Dear colleague,

The 3×1 hydrogen phase on Si(100) lies between the monohydride and the dihydride in coverage. Whether it occupies a range of hydrogen chemical potential at low temperature is decided by one comparison of energies. With E₁, E₂ and E₃ for the energies per surface Si atom of the 1×1, 2×1 and 3×1 phases, the condition is

E₃ < (2E₂ + E₁)/3.

Below I derive it, find the width of the range, and show in a solvable model what "low temperature" means. A numerical case closes the letter.

1. Premises and conventions

Coverage θ is the number of H atoms per surface Si atom. Three ordered phases compete.

2×1 monohydride: the surface Si atoms are paired in dimers and each atom holds one H. The cell has 2 Si and 2 H, so θ₂ = 1.

1×1 dihydride: the Si atoms are unpaired and each holds two H. The cell has 1 Si and 2 H, so θ₁ = 2.

3×1 phase: one monohydride dimer alternates with one dihydride atom. The cell has 3 Si and 4 H, so θ₃ = 4/3.

The index is the period of the phase along the dimer bond, in units of the 1×1 cell.

E_n is the energy of phase n per surface Si atom, zero-point energy included. It is counted from the bare surface and from free hydrogen at an agreed zero, which I take as half the energy of an H₂ molecule at rest in its ground state. The chemical potential μ per H atom is counted from the same zero. The number of Si atoms is fixed, while hydrogen is exchanged with a reservoir that sets μ. The surface is in equilibrium with that reservoir.

Under these premises the stable phase at zero temperature is the one with the lowest grand potential per surface Si atom,

ω_n = E_n − μθ_n.   (1)

Written out, the three are

ω₁ = E₁ − 2μ,  ω₂ = E₂ − μ,  ω₃ = E₃ − (4/3)μ.

Each is a straight line in μ with slope −θ_n. I say that a phase is stable over a range if its line lies strictly below the other two on an open interval of μ.

2. The condition

Take the average of ω₂ and ω₁ with weights 2/3 and 1/3. Its hydrogen term is −μ(2·1 + 1·2)/3 = −(4/3)μ, the same as in ω₃. The chemical potential therefore cancels in the difference:

(2ω₂ + ω₁)/3 − ω₃ = δ,  with δ = (2E₂ + E₁)/3 − E₃.   (2)

This holds at every μ. It settles both directions of the claim.

Necessity. Suppose δ ≤ 0. Then (2) gives ω₃ ≥ (2ω₂ + ω₁)/3 at every μ. A weighted average is never below the smaller of its two members, so ω₃ ≥ min(ω₁, ω₂) at every μ. The 3×1 line is then nowhere strictly lowest, and the phase has no range.

Sufficiency among the three phases. Suppose δ > 0. The lines ω₁ and ω₂ cross where E₁ − 2μ = E₂ − μ, which is at

μ* = E₁ − E₂.   (3)

There the average in (2) equals the common value, so ω₁ = ω₂ = ω₃ + δ. The 3×1 phase is strictly lowest at μ*. Because the lines are continuous, it stays lowest on an open interval around μ*.

Hence, among the three phases, the 3×1 phase is stable over a range of μ if and only if δ > 0, that is

E₃ < (2E₂ + E₁)/3.   (4)

The weights come from counting atoms. The reaction

one 3×1 cell (3 Si, 4 H) → one 2×1 cell (2 Si, 2 H) + one 1×1 cell (1 Si, 2 H)

conserves both elements and costs the energy 2E₂ + E₁ − 3E₃ = 3δ. Condition (4) says that this decomposition costs energy.

The same quantity appears if you fix the coverage at 4/3 in place of μ. Let a fraction f of the surface atoms be in 2×1 domains and the rest in 1×1 domains. The coverage requires f + 2(1 − f) = 4/3, so f = 2/3. If the energy of the domain walls is proportional to their length, its share per surface atom vanishes as the domains grow. The separated surface then has the energy (2E₂ + E₁)/3 per atom, and δ is what the surface gains per atom by ordering into 3×1.

3. The edges and width of the range

The 3×1 phase lies below the monohydride when E₃ − (4/3)μ < E₂ − μ. Moving the μ terms to the right gives E₃ − E₂ < μ/3, so

μ > μ_low = 3(E₃ − E₂).   (5)

It lies below the dihydride when E₃ − (4/3)μ < E₁ − 2μ. This gives (2/3)μ < E₁ − E₃, so

μ < μ_high = (3/2)(E₁ − E₃).   (6)

Subtract the two edges:

μ_high − μ_low = (3/2)E₁ + 3E₂ − (9/2)E₃ = (9/2)δ.   (7)

The width is positive exactly when (4) holds, which confirms the condition by a second route. Inside the range the zero-temperature coverage is −dω₃/dμ = 4/3, whatever the value of μ. At zero temperature this is a plateau: the equilibrium coverage does not change with μ between the two edges.

If the reservoir is H₂ gas in equilibrium with the surface, then μ is half the chemical potential of a molecule. For an ideal gas at fixed temperature T, the molecular chemical potential changes by kT ln(p′/p) when the pressure goes from p to p′, where k is Boltzmann's constant. The pressures belonging to the two edges therefore have the ratio

p_high/p_low = exp[2(μ_high − μ_low)/kT] = exp(9δ/kT).   (8)

4. Three points about using the condition

Choice of zero. If the zero of the hydrogen energy is moved so that each H atom adds a constant b, then E_n becomes E_n + bθ_n. The change in δ is b[(2·1 + 2)/3 − 4/3] = 0. A constant added per surface Si atom also cancels, because the weights 2/3 and 1/3 sum to one. Thus δ can be taken from total energies as well as from adsorption energies, provided that all three phases use the same zeros.

Energies per H atom. Let g_n = E_n/θ_n be the adsorption energy per H atom. Then E₁ = 2g₁, E₂ = g₂ and E₃ = (4/3)g₃. Condition (4) becomes (4/3)g₃ < (2g₂ + 2g₁)/3, or

g₃ < (g₁ + g₂)/2.

The weights are now equal, because in the decomposition above two of the four H atoms go to each product. A table of energies per H atom must be used with this form, and a table per surface atom with (4).

Further phases. Let any other phase p, with grand potential ω_p, join the competition. The 3×1 phase must still lie below ω₁ and ω₂, so its range remains inside the interval from μ_low to μ_high. Condition (4) thus remains necessary. It is sufficient if, in addition, some open part of that interval has ω₃ below every ω_p.

5. Vibrations at finite temperature

Keep the three ordered structures, but let their atoms vibrate. Replace E_n by the Helmholtz free energy F_n(T) per surface Si atom at fixed order. Identity (2) used nothing but the coverages, so it holds with

δ(T) = [2F₂(T) + F₁(T)]/3 − F₃(T).

As T → 0, each F_n(T) tends to E_n, because E_n includes the zero-point energy. Hence δ(T) → δ. If δ > 0, then δ(T) is also positive at all sufficiently low temperatures, and the range persists there. If δ < 0, it is absent at all sufficiently low temperatures.

6. A model with disorder

Heat also mixes the order of the units. To treat this I use a model in which every sequence of units is allowed.

Consider a chain of N surface Si atoms along the dimer-bond direction, closed into a ring. It is filled without gaps by two kinds of unit: M, a monohydride dimer with 2 Si and 2 H, and D, a dihydride atom with 1 Si and 2 H. The units have energies ε_M and ε_D. Neighbouring units interact with energies J_MM, J_DD or J_MD, the last being the same in either order. Different chains do not interact, and the five energies do not depend on temperature.

The ordered phases then have

E₂ = (ε_M + J_MM)/2,
E₁ = ε_D + J_DD,
E₃ = (ε_M + ε_D + 2J_MD)/3.

The factor 2 in the last line is there because each 3×1 cell contains two M–D contacts. Inserting these in (2), the unit energies cancel:

δ = (J_MM + J_DD − 2J_MD)/3.   (9)

In this model the 3×1 phase has a range when unlike neighbours cost less than the average of the two kinds of like neighbours.

Now take an arbitrary sequence. Let it have n_MM contacts M–M and n_DD contacts D–D. The number of M–D contacts is even on a ring, since every block of M that begins must end; call it 2r. Each unit has two contacts, so the ring holds n_MM + r units M and n_DD + r units D. Counting Si atoms gives

N = 2n_MM + n_DD + 3r.

Define the shares X₂ = 2n_MM/N, X₁ = n_DD/N and X₃ = 3r/N. They are not negative and they sum to one. Adding up unit energies, contact energies and the term −2μ for each unit gives the grand energy

U = 2n_MM ω₂ + n_DD ω₁ + 3r ω₃ = N(X₁ω₁ + X₂ω₂ + X₃ω₃).   (10)

So U/N is an average of the three ω_n, and no sequence lies below the lowest of them. Within the model, condition (4) is therefore necessary and sufficient against all sequences, not merely against the two parent phases.

7. What low temperature means

First count the sequences. Let a_N be the number of ways to fill an open row of N sites with pieces of length 1 and 2. The last piece has length 1 or 2, so a_N = a_(N−1) + a_(N−2), with a₀ = a₁ = 1. Let φ = (1 + √5)/2, which obeys φ² = φ + 1. By induction a_N ≤ φ^N. On a ring with numbered sites, a dimer either does or does not bridge the joint between the last and the first site. The number of sequences is therefore a_N + a_(N−2), which is less than 2φ^N.

Let Z be the sum of exp(−U/kT) over all sequences. Then −kT ln Z = ⟨U⟩ − TS, where the entropy S is at most k times the logarithm of the number of sequences. Take N to be a multiple of three, so that the perfect 3×1 sequence fits. Since Z is at least the term of that one sequence, −kT ln Z ≤ Nω₃. Together these give

⟨U⟩ ≤ Nω₃ + NkT ln φ + kT ln 2.

Inside the range, let g = min(ω₁, ω₂) − ω₃, which is positive. Equation (10) gives ⟨U⟩ ≥ N[ω₃ + (1 − x₃)g], where x₃ is the thermal mean of X₃. Compare the two bounds, divide by N and let N grow:

1 − x₃ ≤ kT ln φ / g.   (11)

At every μ inside the range the 3×1 share thus tends to one as T → 0. Low temperature means that kT ln φ is small compared with g.

The gap g is largest at μ*. Indeed, min(ω₁, ω₂) is at most the average in (2), so g ≤ δ everywhere, and at μ* we found g = δ. The bound (11) is therefore tightest at μ* = E₁ − E₂, where it reads 1 − x₃ ≤ kT ln φ / δ.

The coverage follows from the shares as θ = 2x₁ + x₂ + (4/3)x₃, where x₁ and x₂ are the thermal means of X₁ and X₂. Using x₁ + x₂ + x₃ = 1,

θ − 4/3 = (2x₁ − x₂)/3.

It follows that |θ − 4/3| ≤ (2/3)(1 − x₃).   (12)

8. The share at μ*

The sum Z can be done by a transfer matrix. Give each site one of three states: left atom of a dimer (L), right atom of a dimer (R), or dihydride (D). The allowed steps from one site to the next, with their Boltzmann weights, are

L → R: 1
R → L: exp[−(ε_M + J_MM − 2μ)/kT]
R → D: exp[−(ε_D + J_MD − 2μ)/kT]
D → L: exp[−(ε_M + J_MD − 2μ)/kT]
D → D: exp[−(ε_D + J_DD − 2μ)/kT]

Then Z is the trace of the Nth power of the matrix of these weights. Every state can be reached from every other, and D can follow itself, so by the Perron–Frobenius theorem one positive eigenvalue λ exceeds all others in modulus. For large N the grand potential per Si atom is ω = −kT ln λ.

Write q_n = exp(−ω_n/kT). The closed paths L→R→L, D→D and L→R→D→L have the weights q₂², q₁ and q₃³. Expanding the determinant gives the eigenvalue equation

(λ² − q₂²)(λ − q₁) = q₃³.   (13)

For λ above both q₁ and q₂ the left side rises from zero without limit. There is one root in that region, and it is the largest.

At μ* we have ω₁ = ω₂ = ω₃ + δ. Let q be the common value of q₁ and q₂, and put s = q/λ and K = exp(3δ/kT). Then q₃³ = Kq³. Dividing (13) by λ³ gives

(1 − s)(1 − s²) = Ks³,  with 0 < s < 1.   (14)

The left side falls from 1 to 0 while the right side rises from 0 to K, so there is one root.

To obtain x₃, note from (10) that ∂U/∂E₃ = NX₃ when E₁, E₂ and μ are held fixed. Differentiating −kT ln Z then gives x₃ = ∂ω/∂E₃. With λ = q/s, ω = ω₁ + kT ln s, so x₃ = (kT/s) ∂s/∂E₃.

Multiply out (14) as 1 = s + s² + (K − 1)s³ and differentiate:

0 = [1 + 2s + 3(K − 1)s²] ∂s/∂E₃ + s³ ∂K/∂E₃.

Raising E₃ lowers δ by the same amount, so ∂K/∂E₃ = −(3/kT)K. Solving for the derivative of s and inserting it gives

x₃ = 3s²K / [1 + 2s + 3(K − 1)s²].   (15)

9. Numerical illustration

Take a model hydrogen-covered Si(100) surface at 400 K, with all five energies assumed:

ε_M = −1.9 eV, ε_D = −1.3 eV,
J_MM = 0.02 eV, J_MD = 0.02 eV, J_DD = 0.18 eV.

The energies per surface Si atom are

E₂ = -0.940 eV,
E₁ = -1.120 eV,
E₃ = -1.053 eV.

The weighted average (2E₂ + E₁)/3 is -1.000 eV. E₃ lies below it by δ = 0.0533 eV, so condition (4) is met.

Equations (5) and (6) place the edges at μ_low = -0.340 eV and μ_high = -0.100 eV. The width is 0.240 eV, equal to (9/2)δ. For an H₂ reservoir, (8) gives a pressure ratio of 1.12 × 10⁶ between the edges.

The plot below shows the zero-temperature grand potentials of the three phases, measured from ω₃, against μ for the energies E₁, E₂ and E₃ just given. Between μ_low and μ_high both the monohydride and the dihydride lie above the 3×1 phase. Their lines cross at μ*, at a height of δ = 0.0533 eV.

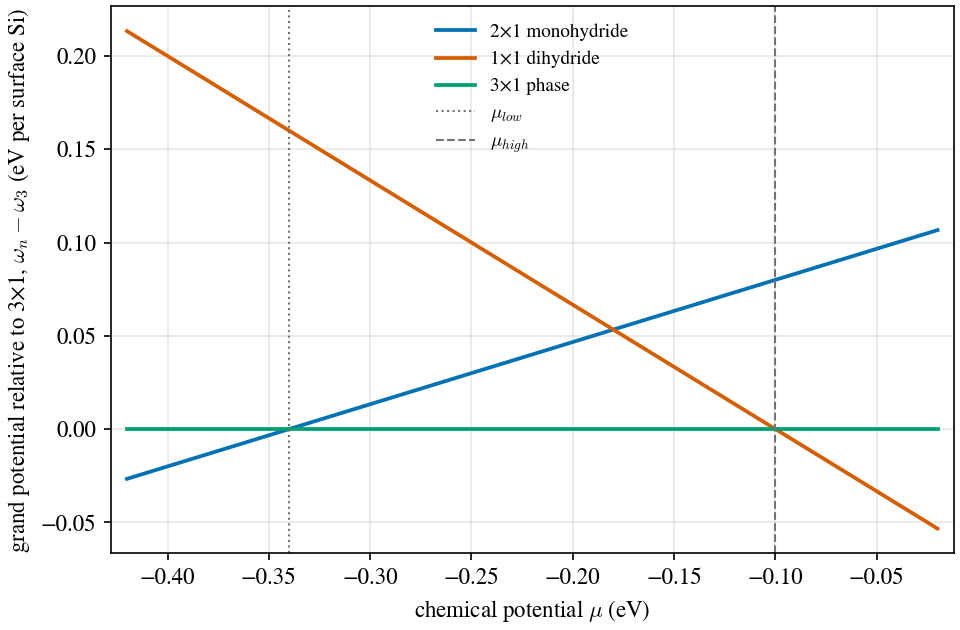

The largest gap is at μ* = -0.180 eV. There K = 104, and the root of (14) is s = 0.195. Equation (15) then gives a 3×1 share x₃ = 0.903. The remainder, 1 − x₃ = 0.0970, respects the bound 0.311 from (11). By (12) the coverage at this point differs from 4/3 by at most 0.0647 H per surface Si atom.

These values belong to the model with its assumed energies. For your surface, the quantities to supply are E₁, E₂ and E₃ with common zeros: the sign of δ decides whether the three-phase competition has a 3×1 range, and (9/2)δ is its width in μ.